# Molecular condensate of potassium-40: which way do energy, pressure and size move when I change the field, the density or the spin balance?

I am trying to understand a zero-temperature gas of $^{40}$K atoms (mass $m$ = 40 amu) in two spin states, paired into $^{40}$K$_2$ dimers on the low-field side of a Feshbach resonance. My model for the scattering length between unlike spins is

$$a(B)=a_{\rm bg}\left(1+\frac{\Delta}{B_0-B}\right),\tag{1}$$

with the assumed parameters $B_0$ = 202.1 G, $\Delta$ = 7 G and $a_{\rm bg}$ = 9 nm. I start in a box at $B$ = 200.1 G, with equal spin populations and a total atom density $n$ = 4 × 10¹² cm$^{-3}$. For $0<k_Fa\ll1$ the energy per atom is

$$\frac EN=-\frac{\hbar^2}{2ma^2}+\frac35E_F\,\frac{5k_Fa_{dd}}{18\pi}\left[1+\frac{128}{15\sqrt\pi}\sqrt{\frac{na_{dd}^3}{2}}\right],\tag{2}$$

where $a_{dd}$ is the dimer–dimer scattering length. For it I assume the four-body ratio $a_{dd}/a$ = 0.60.

Doesn't a larger $a$ mean a stronger attraction, so that approaching the resonance should lower the energy and soften the gas? And since the first term is by far the largest, shouldn't it control every response? What are the sign and size of the effect if, one at a time, I

1. move the field up or down by 0.5 G,
2. double the density,
3. use atoms of mass 6 amu with the same $a$ and $n$,
4. unbalance the spins, leaving a fraction 0.05 of the atoms unpaired,
5. replace the box by a harmonic trap and then raise the field?

I would like an argument for each sign before the numbers.

## Answer

The first term of (2) is the internal energy of the molecules. It dominates the response of the *energy* to the field, but it does not depend on density and therefore drops out of the *pressure*. Pressure, sound speed and cloud size come from the second term, a repulsion that grows with $a$. All numbers below belong to the model with your assumed parameters.

### Premises and the equation of state

- The gas is three-dimensional and at zero temperature, and each comparison is between two ground states. The density $n$ counts both spin states, $k_F=(3\pi^2n)^{1/3}$ and $E_F=\hbar^2k_F^2/2m$. Energies are quoted as frequencies, $E/h$.
- Unlike spins interact through a zero-range $s$-wave force, and like spins do not interact. The model has no deeper molecular states and no losses.
- The length $a$ is the sole length in the two-, three- and four-atom problems. The atom–dimer length $a_{ad}$ and the dimer–dimer length $a_{dd}$ are therefore fixed multiples of $a$.
- For $0<k_Fa\ll1$ the dimers are treated as point bosons of mass $2m$, in Bogoliubov theory through the Lee–Huang–Yang term.

A zero-range force is the boundary condition $(r\psi)'/(r\psi)=-1/a$ at $r\to0$ on the relative wave function. For $a>0$ it has the bound state $\psi\propto e^{-r/a}/r$. With reduced mass $m/2$, the binding energy is

$$E_b=\frac{\hbar^2}{ma^2}.$$

This settles your first doubt: on the dimer side, a larger $a$ means a larger and more *weakly* bound molecule.

Two particles with reduced mass $m_r$ and scattering length $a_s$ have the coupling constant $2\pi\hbar^2a_s/m_r$. Two dimers have $m_r=m$, while an atom and a dimer have $m_r=2m/3$, so

$$g_{dd}=\frac{2\pi\hbar^2a_{dd}}{m},\qquad g_{ad}=\frac{3\pi\hbar^2a_{ad}}{m}.\tag{3}$$

A condensate of dimer density $n_d$ has the mean-field energy density $g_{dd}n_d^2/2$. With $\nu=g_{dd}n_d$ and $T_k=\hbar^2k^2/4m$, the zero-point energy of its Bogoliubov modes adds

$$\frac12\int\frac{d^3k}{(2\pi)^3}\left[\sqrt{T_k(T_k+2\nu)}-T_k-\nu+\frac{\nu^2}{2T_k}\right]=\frac{\nu}{4\pi^2}\left(\frac{4m\nu}{\hbar^2}\right)^{3/2}J,$$

where the substitution $T_k=\nu x^2$ gives

$$J=\int_0^\infty\left[x^2\left(x\sqrt{x^2+2}-x^2-1\right)+\frac12\right]dx=\frac{8\sqrt2}{15}.$$

Since $4m\nu/\hbar^2=8\pi n_da_{dd}$, the energy density of the dimers, binding included, is

$$e_d=-E_bn_d+\frac12g_{dd}n_d^2(1+\lambda),\qquad\lambda=\frac{128}{15\sqrt\pi}\sqrt{n_da_{dd}^3}.\tag{4}$$

Setting $n_d=n/2$ and dividing by $n$ gives your equation (2) in the form

$$\frac EN=-\frac{E_b}{2}+\varepsilon(1+\lambda),\qquad\varepsilon=\frac{\pi\hbar^2a_{dd}n}{4m}=\frac{k_Fa_{dd}}{6\pi}E_F.\tag{5}$$

The pressure is $p=n^2\,\partial(E/N)/\partial n$, and the hydrodynamic sound speed obeys $mc^2=\partial p/\partial n$. With $\varepsilon\propto n$ and $\lambda\propto n^{1/2}$,

$$p=n\varepsilon\left(1+\tfrac32\lambda\right),\qquad mc^2=2\varepsilon\left(1+\tfrac{15}{8}\lambda\right).\tag{6}$$

The binding energy has disappeared from both, which settles your second doubt. Your starting point is:

| Quantity | Value |
|---|---|
| $a$ | 40.5 nm |
| $k_Fa$ | 0.199 |
| $E_b/2h$ | 77.0 kHz |
| $\varepsilon/h$ | 19.3 Hz |
| $\lambda$ | 0.0258 |
| $p$ | 5.31 × 10⁻¹⁴ Pa |
| $c$ | 0.635 mm/s |

One scaling rule covers the first three changes. Let $a\to sa$, $n\to tn$ and $m\to um$, and mark the new values with a prime. Then $E_b'=E_b/(us^2)$, $\varepsilon'=st\,\varepsilon/u$ and $\lambda'=s^{3/2}t^{1/2}\lambda$, so that

$$\frac{p'}{p}=\frac{st^2}{u}\,\frac{1+\frac32\lambda'}{1+\frac32\lambda},\qquad\frac{c'}{c}=\frac{\sqrt{st}}{u}\sqrt{\frac{1+\frac{15}{8}\lambda'}{1+\frac{15}{8}\lambda}}.\tag{7}$$

### 1. Move the field

**Reasoning.** Raising $B$ towards $B_0$ increases $a$. The bond weakens, so the negative first term of (5) rises. The dimers repel each other more strongly, so the second term rises too. At fixed density,

$$a\frac{\partial(E/N)}{\partial a}=E_b+\varepsilon\left(1+\tfrac52\lambda\right)>0,\qquad\frac{\partial\ln p}{\partial\ln a}=\frac{1+\frac{15}{4}\lambda}{1+\frac32\lambda}>0.$$

Approaching the resonance thus raises the energy and stiffens the gas. For an estimate, set $\lambda=0$, so that $p\propto a$ and $c\propto\sqrt a$, and linearise (1):

$$\frac{d\ln a}{dB}=\frac{\Delta}{(B_0-B)(B_0-B+\Delta)}.$$

Your step gives $\delta a/a\approx\pm$19 %. Expect that relative change in the pressure and half of it in the sound speed. The energy per atom should move by about $E_b\,\delta a/a$, which is $\pm$30 kHz.

**Calculation.** Take $s$ from (1) and use (5) and (7) with $t=u=1$:

| | Field lowered | Field raised |
|---|---|---|
| $B$ (G) | 199.6 | 200.6 |
| $a$ (nm) | 34.2 | 51 |
| $k_Fa$ | 0.168 | 0.250 |
| Change of $E/N$ (kHz) | −31.0 | +28.5 |
| Change of $p$ (%) | -16.3 | +27.9 |
| Change of $c$ (%) | -8.6 | +13.3 |

On the upward step the repulsion contributes 5.4 Hz to the energy shift, and the weaker bond supplies the rest. The mean field alone would raise the pressure by $s-1$ = 25.9 %. The Lee–Huang–Yang term adds to this because its contribution to the pressure (6), $\tfrac32n\varepsilon\lambda$, grows as $a^{5/2}$.

The upward step changes the pressure more than the downward one. This follows from (1) and (6): $a$ is convex in $B$ below the resonance, and $p$ is increasing and convex in $a$.

### 2. Double the density

**Reasoning.** Compression leaves $E_b$ unchanged, so the large term of (5) cancels in the difference. Each dimer feels twice the mean field, and the energy per atom should rise by about $\varepsilon$. The pressure is a density times an energy per particle, so it should grow by a factor of about 4, and the sound speed by about $\sqrt2$. Since $\lambda$ grows with density, the full factors must exceed these estimates.

**Calculation.** With $t=2$ and $s=u=1$ we have $\lambda'=\sqrt2\lambda$, and

$$\delta(E/N)=\varepsilon\left[1+(2\sqrt2-1)\lambda\right],$$

which is 20.2 Hz. Equation (7) multiplies the pressure by 4.06 and the sound speed by 1.43.

The new value of $k_Fa$ is 0.251, nearly the same as after the upward field step. By (5) and (6), $p/(nE_F)$ is a function of $k_Fa$ alone, so these two final states have nearly the same reduced pressure. Their actual pressures differ by a factor of 3.18, close to the factor $2^{5/3}$ in $nE_F$. The field step nevertheless costs 1400 times as much energy as the compression, because it changes the bond of every molecule.

### 3. Use lighter atoms

**Reasoning.** At fixed $a$ and $n$ all lengths are fixed, and $\lambda$ contains no mass. Every energy in (5) is then $\hbar^2/m$ divided by a squared length, so energies and pressure scale as $1/m$. The sound speed is $\hbar/m$ divided by a length, so it also scales as $1/m$: one factor $m^{-1/2}$ comes from the stiffness and another from the inertia. Because $E/N$ is negative at your starting point, lighter atoms lower the energy while raising the pressure.

**Calculation.** With $u$ = 0.150 and $s=t=1$, equation (7) multiplies both $p$ and $c$ by 6.67. The sound speed becomes 4.23 mm/s. The energy per atom goes from −77.0 kHz to −513 kHz, while $k_Fa$ stays where it was.

### 4. Unbalance the spins

Define the polarisation $P=(n_\uparrow-n_\downarrow)/n$ and keep $n$ fixed. Suppose that every minority atom is bound in a dimer. The dimer density is then $n_d=(1-P)n/2$, and the excess atoms have density $n_x=Pn$ and Fermi wave number $k_x=(6\pi^2n_x)^{1/3}=(2P)^{1/3}k_F$. Treat them as an ideal Fermi gas, uniformly mixed with the dimers and coupled to them to first order in $g_{ad}$:

$$e=e_d+\frac{3\hbar^2k_x^2}{10m}\,n_x+g_{ad}n_dn_x.\tag{8}$$

The length $a_{ad}$ follows from the Skorniakov–Ter-Martirosian equation for equal-mass fermions with zero-range forces. At zero collision energy, with wave numbers in units of $1/a$, it reads

$$\frac{\frac34f(k)}{1+\sqrt{1+\frac34k^2}}=\frac{1}{1+k^2}-\frac1\pi\int_0^\infty\frac{f(q)\,dq}{kq}\ln\frac{1+k^2+q^2+kq}{1+k^2+q^2-kq},$$

and $a_{ad}=af(0)$. Its limit $k\to0$ is

$$f(0)=\frac83\left[1-\frac2\pi\int_0^\infty\frac{f(q)\,dq}{1+q^2}\right].$$

Substituting $q=\tan\theta$ and applying the midpoint rule with 28 points turns the integral equation into a linear system. Its solution gives $a_{ad}/a$ = 1.18. The atom–dimer mean field is therefore repulsive, and by (3) the ratio $g_{ad}/g_{dd}=3a_{ad}/2a_{dd}$ equals 2.95, whatever the field.

**Reasoning.** A fraction $P$ of the atoms loses its binding energy, so $E/N$ should rise by about $PE_b/2$, or 3.85 kHz.

In the pressure two effects compete. Removing a dimer removes a mean-field energy $g_{dd}n_d$, but the two excess atoms that replace it add $2g_{ad}n_d$. The second is larger, so the pressure rises. With $\lambda=0$, the relative rise linear in $P$ is

$$\left(\frac{6a_{ad}}{a_{dd}}-2\right)P,\tag{9}$$

which is 49 % for your polarisation. The Fermi pressure of the excess atoms comes on top of this and has the same sign.

**Calculation.** From (8), $p=n_d\,\partial e/\partial n_d+n_x\,\partial e/\partial n_x-e$. With $\varepsilon$ and $\lambda$ standing for their values in the balanced gas,

$$\frac{p}{n\varepsilon}=(1-P)^2\left(1+\tfrac32\lambda\sqrt{1-P}\right)+\frac{6a_{ad}}{a_{dd}}P(1-P)+\frac{12\pi\,2^{2/3}}{5k_Fa_{dd}}P^{5/3}.\tag{10}$$

At $P$ = 0.05 the dimer, atom–dimer and Fermi terms are 0.937, 0.560 and 0.681. Their sum is to be compared with 1.039 in the balanced gas. The pressure is multiplied by 2.10, so this small imbalance roughly doubles it.

The Fermi term is of higher order in $P$, but it has the small number $k_Fa_{dd}$ in its denominator. It overtakes the linear term (9) at

$$P_*=\left[\frac{5k_Fa_{dd}}{12\pi\,2^{2/3}}\left(\frac{6a_{ad}}{a_{dd}}-2\right)\right]^{3/2},$$

which is 0.030 here, below your polarisation. This is why the linear estimate falls short.

Dividing (8) by $n$ gives the energy per atom,

$$\frac EN=-(1-P)\frac{E_b}{2}+\varepsilon\left[(1-P)^2\left(1+\lambda\sqrt{1-P}\right)+\frac{6a_{ad}}{a_{dd}}P(1-P)\right]+\frac35\,2^{2/3}P^{5/3}E_F.$$

It rises by 3.88 kHz, close to the estimate from the lost bonds.

**The higher pressure comes with a softer condensate.** The second derivatives of (8) with respect to the two densities are

$$H_{dd}=g_{dd}\left(1+\tfrac{15}{8}\lambda\sqrt{1-P}\right),\qquad H_{xx}=\frac{2\pi^2\hbar^2}{mk_x},\qquad H_{dx}=g_{ad}.$$

Apply a weak, static, long-wavelength potential to the dimers, and let the excess atoms move so that their chemical potential stays uniform. They leave the places where dimers accumulate, with $\delta n_x=-g_{ad}\,\delta n_d/H_{xx}$. The dimer chemical potential then changes by $H_{dd}(1-\sigma)\,\delta n_d$, where

$$\sigma=\frac{g_{ad}^2}{H_{dd}H_{xx}}=\frac{9k_xa_{ad}^2}{4\pi a_{dd}\left(1+\frac{15}{8}\lambda\sqrt{1-P}\right)}.$$

Here $\sigma$ = 0.146, so the motion of the excess atoms reduces the stiffness of the condensate by 15 %. Since $\sigma<1$, the matrix of second derivatives is positive definite, and the uniform mixture described by (8) is stable against small long-wavelength density changes.

### 5. Raise the field in a harmonic trap

Return to the balanced gas. Let each atom feel the potential $m\omega^2r^2/2$ and each dimer twice that, and take $N$ = 10⁵ atoms with $\omega/2\pi$ = 10 Hz. Use the local density approximation, with the premise $\mu\gg\hbar\omega$, where $\mu$ is the dimer chemical potential measured from $-E_b$.

**Reasoning.** The atom number is now fixed and the density can adjust. The cloud radius $R$ balances the trap energy per dimer, of order $m\omega^2R^2$, against the repulsion, of order $g_{dd}N/R^3$. Hence $R\propto a^{1/5}$, and the central density falls as $a^{-3/5}$.

The central pressure scales as $a$ times the density squared, that is, as $a^{-1/5}$. *The sign of its response is opposite to that in the box.* For the upward field step, expect the radius to grow by 4.7 % and the central pressure to fall by 4.5 %.

**Calculation.** Differentiating (4) gives the local equilibrium condition

$$\mu-m\omega^2r^2=g_{dd}n_d(r)\left[1+\tfrac54\lambda(r)\right],\qquad\mu=m\omega^2R^2.\tag{11}$$

Without $\lambda$ the profile is an inverted parabola. Normalising it to $N/2$ dimers gives the radius, central atom density and central pressure

$$R_0=\left(\frac{15}{8}Na_{dd}\,\ell^4\right)^{1/5},\qquad n_c=\frac{15N}{8\pi R_0^3},\qquad p_c=\frac{15Nm\omega^2}{32\pi R_0},$$

with $\ell=\sqrt{\hbar/m\omega}$. At the starting field $R_0$ = 19.6 µm and $\mu/\hbar\omega$ = 15.2, and the central value of $k_Fa$ is 0.250.

Let $\lambda_c$ be the value of $\lambda$ at $n_d=n_c/2$. Inverting (11) to first order in $\lambda_c$, with $y=r/R$, gives

$$n_d=\frac{m\omega^2R^2}{g_{dd}}\left[(1-y^2)-\tfrac54\lambda_c(1-y^2)^{3/2}\right].$$

The integrals of $y^2(1-y^2)$ and $y^2(1-y^2)^{3/2}$ from 0 to 1 are $2/15$ and $\pi/32$. Therefore $N\propto R^5(1-75\pi\lambda_c/256)$. To the same order, (6) and (11) give the central pressure as $\mu^2(1-\lambda_c)/2g_{dd}$. At fixed $N$ these two relations become

$$R=R_0\left(1+\frac{15\pi}{256}\lambda_c\right),\qquad p(0)=p_c\left[1-\left(1-\frac{15\pi}{64}\right)\lambda_c\right].\tag{12}$$

Because $\lambda_c\propto a^{3/2}n_c^{1/2}\propto a^{6/5}$, the field step takes it from 0.0362 to 0.0478. By (12) the radius grows by 4.9 % and the central pressure falls by 4.8 %. The same step raised the pressure in the box by 27.9 %.

Do the box and the trap respond in opposite ways for other field steps too? The plot shows $p$ and $c$ from (7) for the box at $n$ = 4 × 10¹² cm$^{-3}$, and $R$ and $p(0)$ from (12) for the trap with $N$ = 10⁵ and $\omega/2\pi$ = 10 Hz, each divided by its value at $B$ = 200.1 G. Over the whole range, raising the field makes the pressure and sound speed in the box climb ever more steeply, while the trapped cloud slowly swells and its central pressure falls.

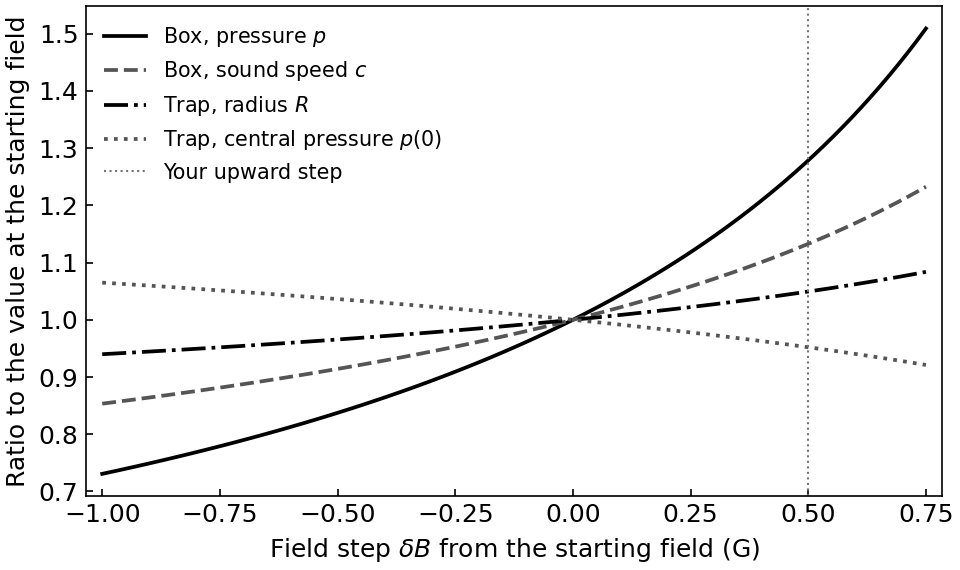

**One excess atom in the trap.** With $\lambda=0$, an unpaired atom inside the condensate feels the trap plus the mean field $g_{ad}n_d$:

$$U(r)=\frac12m\omega^2r^2+\frac{3a_{ad}}{2a_{dd}}\,m\omega^2\left(R_0^2-r^2\right),\qquad r<R_0.$$

Since $3a_{ad}>a_{dd}$, this potential decreases outwards. Beyond $R_0$ the bare trap makes it rise again, so its minimum lies at the edge of the condensate, lower than the centre by

$$U(0)-U(R_0)=\left(\frac{3a_{ad}}{2a_{dd}}-\frac12\right)m\omega^2R_0^2.$$

This difference is 373 Hz at the starting field. The bracket does not depend on $B$, so the outward force keeps its sign as the field moves. The difference scales as $R_0^2\propto a^{2/5}$ and reaches 409 Hz after the upward step.